\section*{Logarithmic self-limitation of ionic charge transfer in a TiO$_2$/Al$_2$O$_3$ cell}

\subsection*{Statement}

A bilayer cell is held at constant voltage and temperature. Positively charged oxygen vacancies leave the TiO$_2$ side of the interface and collect on a blocking plane inside the Al$_2$O$_3$. Let $S(t)$ be the charge per area transferred since $t=0$, with $S(0)=0$, and let $E$ be the field that drives the transfer. If
\begin{equation}
\frac{dS}{dt}=J_0\,e^{E/E_1},\qquad E=E_0-\frac{S}{\varepsilon},
\label{model}
\end{equation}
with constant positive $J_0$, $E_0$, $E_1$ and $\varepsilon$, then
\begin{equation}
S(t)=\varepsilon E_1\ln\!\left[1+\frac{J_0\,t}{\varepsilon E_1}\,e^{E_0/E_1}\right].
\label{result}
\end{equation}
Here $\varepsilon$ is an effective permittivity, fixed by the layers and by the distance over which the charge moves. It is given in (\ref{epseff}). With the abbreviations
\begin{equation}
S_1=\varepsilon E_1,\qquad J_i=J_0e^{E_0/E_1},\qquad \tau=\frac{S_1}{J_i},
\label{abbr}
\end{equation}
the charge and the current read
\begin{equation}
S=S_1\ln\!\left(1+\frac{t}{\tau}\right),\qquad J=\frac{dS}{dt}=\frac{J_i}{1+t/\tau}.
\label{short}
\end{equation}
The transfer limits itself in this sense: each further charge $S_1$ lowers the current by a factor $e$. The current has fallen to half its initial value at $t=\tau$. For $t\gg\tau$, a tenfold increase of the time adds the charge $S_1\ln 10$, whatever the value of $J_0$.

\subsection*{Model and conventions}

The coordinate $x$ runs from the TiO$_2$ into the Al$_2$O$_3$, and a field is positive along $+x$. The layers have thicknesses $d_T$ and $d_A$ and absolute static permittivities $\varepsilon_T$ and $\varepsilon_A$. The TiO$_2$ electrode is at the voltage $V>0$ relative to the other electrode. Vacancies are mobile in a zone of the Al$_2$O$_3$ that begins at the interface and has the width $w\le d_A$. The zone ends at the blocking plane.

Inside the zone the mobile vacancies have a uniform density, and a fixed background compensates their charge. The ionic current density $J$ is then uniform across the zone. It leaves a charge $-S$ per area at the interface and $+S$ at the blocking plane. No other net charge lies between the electrodes, and no electronic current alters these sheets.

A vacancy of charge $q=2e$ hops over a length $a$ between equivalent sites. The barrier top lies midway, so the field lowers the forward barrier by $qaE/2$ and raises the backward barrier by the same amount. With Boltzmann rates at temperature $T$ the net current is
\begin{equation}
J_{\rm net}=J_0\left(e^{E/E_1}-e^{-E/E_1}\right),\qquad E_1=\frac{2k_BT}{qa}.
\label{hop}
\end{equation}
Thus $J_0$ is the one-way current density at zero field. The forward regime keeps the first term, which gives the rate in (\ref{model}).

\subsection*{The opposing field in the bilayer}

Let $E_T$, $E$ and $E_R$ be the fields in the TiO$_2$, in the mobile zone and in the rest of the Al$_2$O$_3$. Gauss's law at the two charged planes and the fixed voltage require
\begin{equation}
\varepsilon_AE-\varepsilon_TE_T=-S,\qquad
\varepsilon_AE_R-\varepsilon_AE=S,
\label{gauss}
\end{equation}
\begin{equation}
d_TE_T+wE+(d_A-w)E_R=V.
\label{voltage}
\end{equation}
By (\ref{gauss}) the displacement outside the zone has one value, $D=\varepsilon_TE_T=\varepsilon_AE_R$, and inside it $\varepsilon_AE=D-S$. Insertion in (\ref{voltage}) gives
\begin{equation}
D\left(\frac{d_T}{\varepsilon_T}+\frac{d_A}{\varepsilon_A}\right)=V+\frac{wS}{\varepsilon_A}.
\end{equation}
Solving for $D$ and then for $E=(D-S)/\varepsilon_A$ yields $E=E_0-S/\varepsilon$ with
\begin{equation}
E_0=\frac{V}{\varepsilon_A\left(d_T/\varepsilon_T+d_A/\varepsilon_A\right)},\qquad
\varepsilon=\frac{\varepsilon_A}{1-f},\qquad
f=\frac{w/\varepsilon_A}{d_T/\varepsilon_T+d_A/\varepsilon_A}.
\label{epseff}
\end{equation}
Since $0<f<1$, the effective permittivity exceeds $\varepsilon_A$: the voltage source partly restores the field that the transferred charge removes. If the zone fills the whole Al$_2$O$_3$ layer, $w=d_A$ and (\ref{epseff}) becomes $\varepsilon=\varepsilon_A+\varepsilon_Td_A/d_T$.

\subsection*{First derivation: separation of variables}

Elimination of $E$ from (\ref{model}) gives one equation for the charge,
\begin{equation}
\frac{dS}{dt}=J_i\,e^{-S/S_1}.
\label{ode}
\end{equation}
The right-hand side is positive at every finite $S$, so both sides may be divided by the exponential. Integration from the uncharged state at time zero to the charge $S$ at time $t$ gives
\begin{equation}
\int_0^S e^{y/S_1}\,dy=J_i\int_0^t dt',
\qquad
S_1\left(e^{S/S_1}-1\right)=J_i\,t.
\label{sep}
\end{equation}
Division by $S_1$ and use of $\tau=S_1/J_i$ lead to
\begin{equation}
e^{S/S_1}=1+\frac{t}{\tau}.
\end{equation}
The logarithm of this equation is (\ref{result}), written with the abbreviations (\ref{abbr}).

\subsection*{Second derivation: charge shift and time scaling}

This route does not integrate (\ref{ode}) over the charge. It uses a symmetry: a charge already transferred slows all later transfer by one constant factor.

Let $F(t)$ be the solution of (\ref{ode}) with $F(0)=0$. The right-hand side of (\ref{ode}) has a continuous derivative in $S$, so the solution through a given initial charge is unique. For $S\ge0$ the rate lies between zero and $J_i$, so $F$ stays finite at every finite time and exists for all $t\ge0$. Define
\begin{equation}
g(t)=e^{F(t)/S_1},\qquad g(0)=1.
\end{equation}
Fix a time $u\ge0$ and consider the function
\begin{equation}
G(t)=F(u)+F\!\left(\frac{t}{g(u)}\right).
\end{equation}
Its derivative follows from the chain rule and from (\ref{ode}) for $F$:
\begin{equation}
\frac{dG}{dt}=\frac{J_i}{g(u)}\,e^{-F(t/g(u))/S_1}
=J_i\,e^{-[F(u)+F(t/g(u))]/S_1}=J_i\,e^{-G/S_1}.
\end{equation}
Thus $G$ solves (\ref{ode}) and starts from the charge $F(u)$. The function $F(u+t)$ solves the same equation, because (\ref{ode}) does not contain the time explicitly, and it starts from the same charge. By uniqueness the two functions agree:
\begin{equation}
F(u+t)=F(u)+F\!\left(\frac{t}{g(u)}\right).
\end{equation}
Division by $S_1$ and exponentiation turn this into a functional equation for $g$,
\begin{equation}
g(u+t)=g(u)\,g\!\left(\frac{t}{g(u)}\right).
\label{functional}
\end{equation}
Differentiate with respect to $t$ and set $t=0$. The outer factor $g(u)$ cancels the inner factor $1/g(u)$, which leaves
\begin{equation}
g'(u)=g'(0).
\end{equation}
Hence $g$ is linear. Its slope follows from the initial current alone, $g'(0)=F'(0)/S_1=J_i/S_1=1/\tau$. Therefore $g(t)=1+t/\tau$ and
\begin{equation}
F(t)=S_1\ln g(t)=S_1\ln\!\left(1+\frac{t}{\tau}\right),
\end{equation}
which is (\ref{result}) again.

\subsection*{What each route assumes}

Both routes assume constant $V$, $T$ and $J_0$, the linear opposing field of (\ref{epseff}), an initially uncharged pair of planes and the forward term of (\ref{hop}). Constant $J_0$ requires that the transfer leaves the density of mobile vacancies in the zone unchanged.

For the first route it is enough that the rate depends on $S$ alone and does not vanish on the interval of integration. The exponential form enters when the integral in (\ref{sep}) is evaluated. For another positive, continuous rate $J(S)$ the same step gives $t=\int_0^S dy/J(y)$.

The second route needs uniqueness of the solution and the property that a shift of $S$ multiplies the rate by a factor independent of $S$. The exponential has this property. The net current (\ref{hop}) lacks it: for a shift $s>0$ of the reduced field $z=E/E_1>0$,
\begin{equation}
\frac{\sinh(z-s)}{\sinh z}=\cosh s-\coth z\,\sinh s,
\end{equation}
which depends on $z$. The second route therefore stops at the forward regime, whereas the first can include the backward hops.

\subsection*{Range of the forward regime}

The ratio of backward to forward current in (\ref{hop}) is $r=e^{-2E/E_1}$. On the logarithmic solution it equals
\begin{equation}
r(t)=\left(e^{-E_0/E_1}+\frac{J_0t}{S_1}\right)^{2}.
\label{ratio}
\end{equation}
For a chosen bound $\delta<1$ with $\sqrt\delta>e^{-E_0/E_1}$, this ratio stays at or below $\delta$ up to the time
\begin{equation}
t_\delta=\frac{S_1}{J_0}\left(\sqrt\delta-e^{-E_0/E_1}\right).
\label{tdelta}
\end{equation}
The bound also controls the error in the charge. Let $S_n$ be the charge that follows from the net current, with $S_n(0)=0$, let $r_n$ be the hop ratio at that charge, and put $g_n=e^{S_n/S_1}$. Then $dg_n/dt=(1-r_n)/\tau$. Since $r_n>0$, it follows that $g_n\le1+t/\tau$ and $S_n\le S$. The field belonging to $S_n$ is then at least as large as that on the logarithmic solution, so $r_n\le\delta$ up to $t_\delta$. This gives $g_n\ge1+(1-\delta)t/\tau\ge(1-\delta)(1+t/\tau)$, and hence
\begin{equation}
0\le S-S_n\le-S_1\ln(1-\delta),\qquad 0\le t\le t_\delta.
\label{bound}
\end{equation}
With the net current the field can also be found in closed form. From $dE/dt=-(2J_0/\varepsilon)\sinh(E/E_1)$, separation gives
\begin{equation}
\tanh\frac{E}{2E_1}=\tanh\frac{E_0}{2E_1}\;e^{-2J_0t/S_1},\qquad
S_n=\varepsilon(E_0-E).
\label{net}
\end{equation}
At long times $E$ tends to zero and $S_n$ to $\varepsilon E_0$. The logarithm (\ref{result}) has no such ceiling. It reaches $\varepsilon E_0$ at the finite time
\begin{equation}
t_\times=\frac{S_1}{J_0}\left(1-e^{-E_0/E_1}\right)
\end{equation}
and then continues to grow. The forward law thus describes the slowing of the transfer, and the backward hops set its end.

\subsection*{Numerical example}

The model cell has 6~nm of TiO$_2$ and 3~nm of Al$_2$O$_3$ at 2~V and 300~K. Both layers are taken as crystals, rutile and corundum, with the $c$ axis along the field. Their relative static permittivities are the compiled bulk values 170 (Crystal data cards) and 11.614 (Stokey 2021). These are listed without a temperature and serve here as the model's values at 300~K. The zone width $w=$ 1.2~nm, the hop length $a=$ 0.4~nm and the current density $J_0=$ 0.01~A/m$^2$ are assumed. The resulting times and charges belong to this model.

Equations (\ref{hop}) and (\ref{epseff}) give $E_1=$ 0.0646~V/nm, $E_0=$ 0.587~V/nm and an effective relative permittivity $\varepsilon/\varepsilon_0=$ 17.9, where $\varepsilon_0$ is the vacuum permittivity. The charge scale is $S_1=$ 1.03~$\mu$C/cm$^2$, and the time scale is $\tau=$ 0.117~ms. Equation (\ref{short}) then yields the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ms) & $S$ ($\mu$C/cm$^2$) & $E$ (V/nm) & $J$ (A/m$^2$)\\
\hline
0.01 & 0.0838 & 0.581 & 80.5\\
0.1 & 0.632 & 0.547 & 47.2\\
1 & 2.31 & 0.441 & 9.18\\
10 & 4.57 & 0.299 & 1.01\\
\hline
\end{tabular}
\end{center}

The charge in the last row corresponds to 1.43 × 10¹³~vacancies per cm$^2$. For the bound $\delta=$ 0.01, equation (\ref{tdelta}) gives $t_\delta=$ 102~ms, which is later than every time in the table. By (\ref{bound}) the backward hops therefore lower the tabulated charges by at most 0.0103~$\mu$C/cm$^2$.

The logarithm reaches the ceiling $\varepsilon E_0=$ 9.31~$\mu$C/cm$^2$ at $t_\times=$ 1.03~s. At that time the net law (\ref{net}) still leaves a forward field of 0.0176~V/nm, and its charge is still below the ceiling.

The logarithmic law (\ref{short}) is compared with the net law (\ref{net}) in the plot of transferred charge against time, for the same cell at 2~V and 300~K with $w=$ 1.2~nm, $a=$ 0.4~nm and $J_0=$ 0.01~A/m$^2$. Up to $t_\delta$ the two curves can hardly be told apart. Later they separate: the logarithm crosses the ceiling and keeps rising, while the net charge levels off at it.

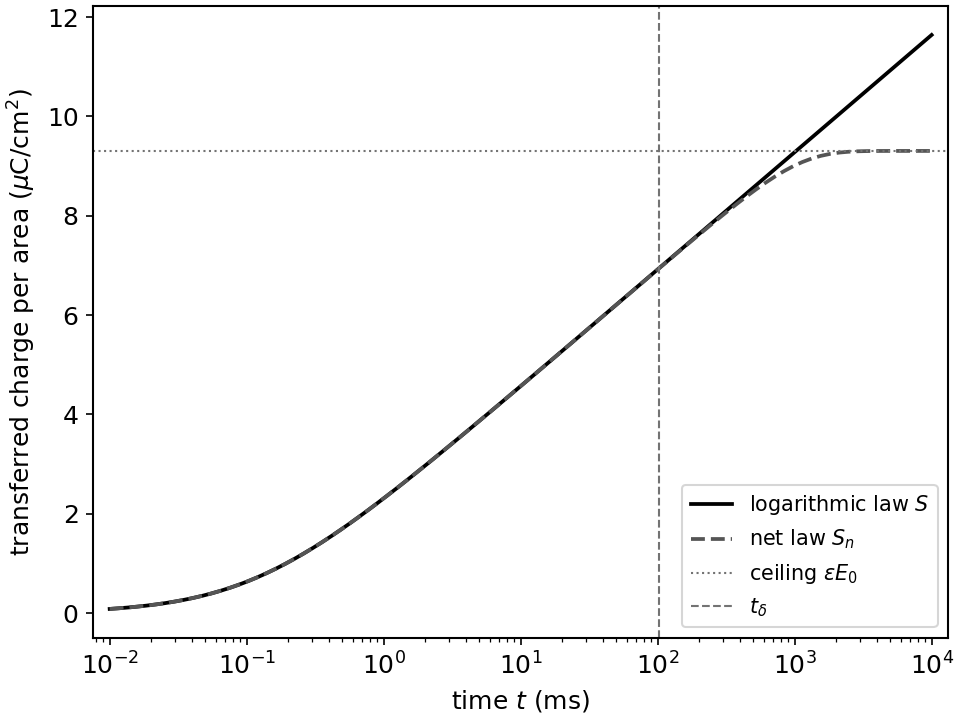

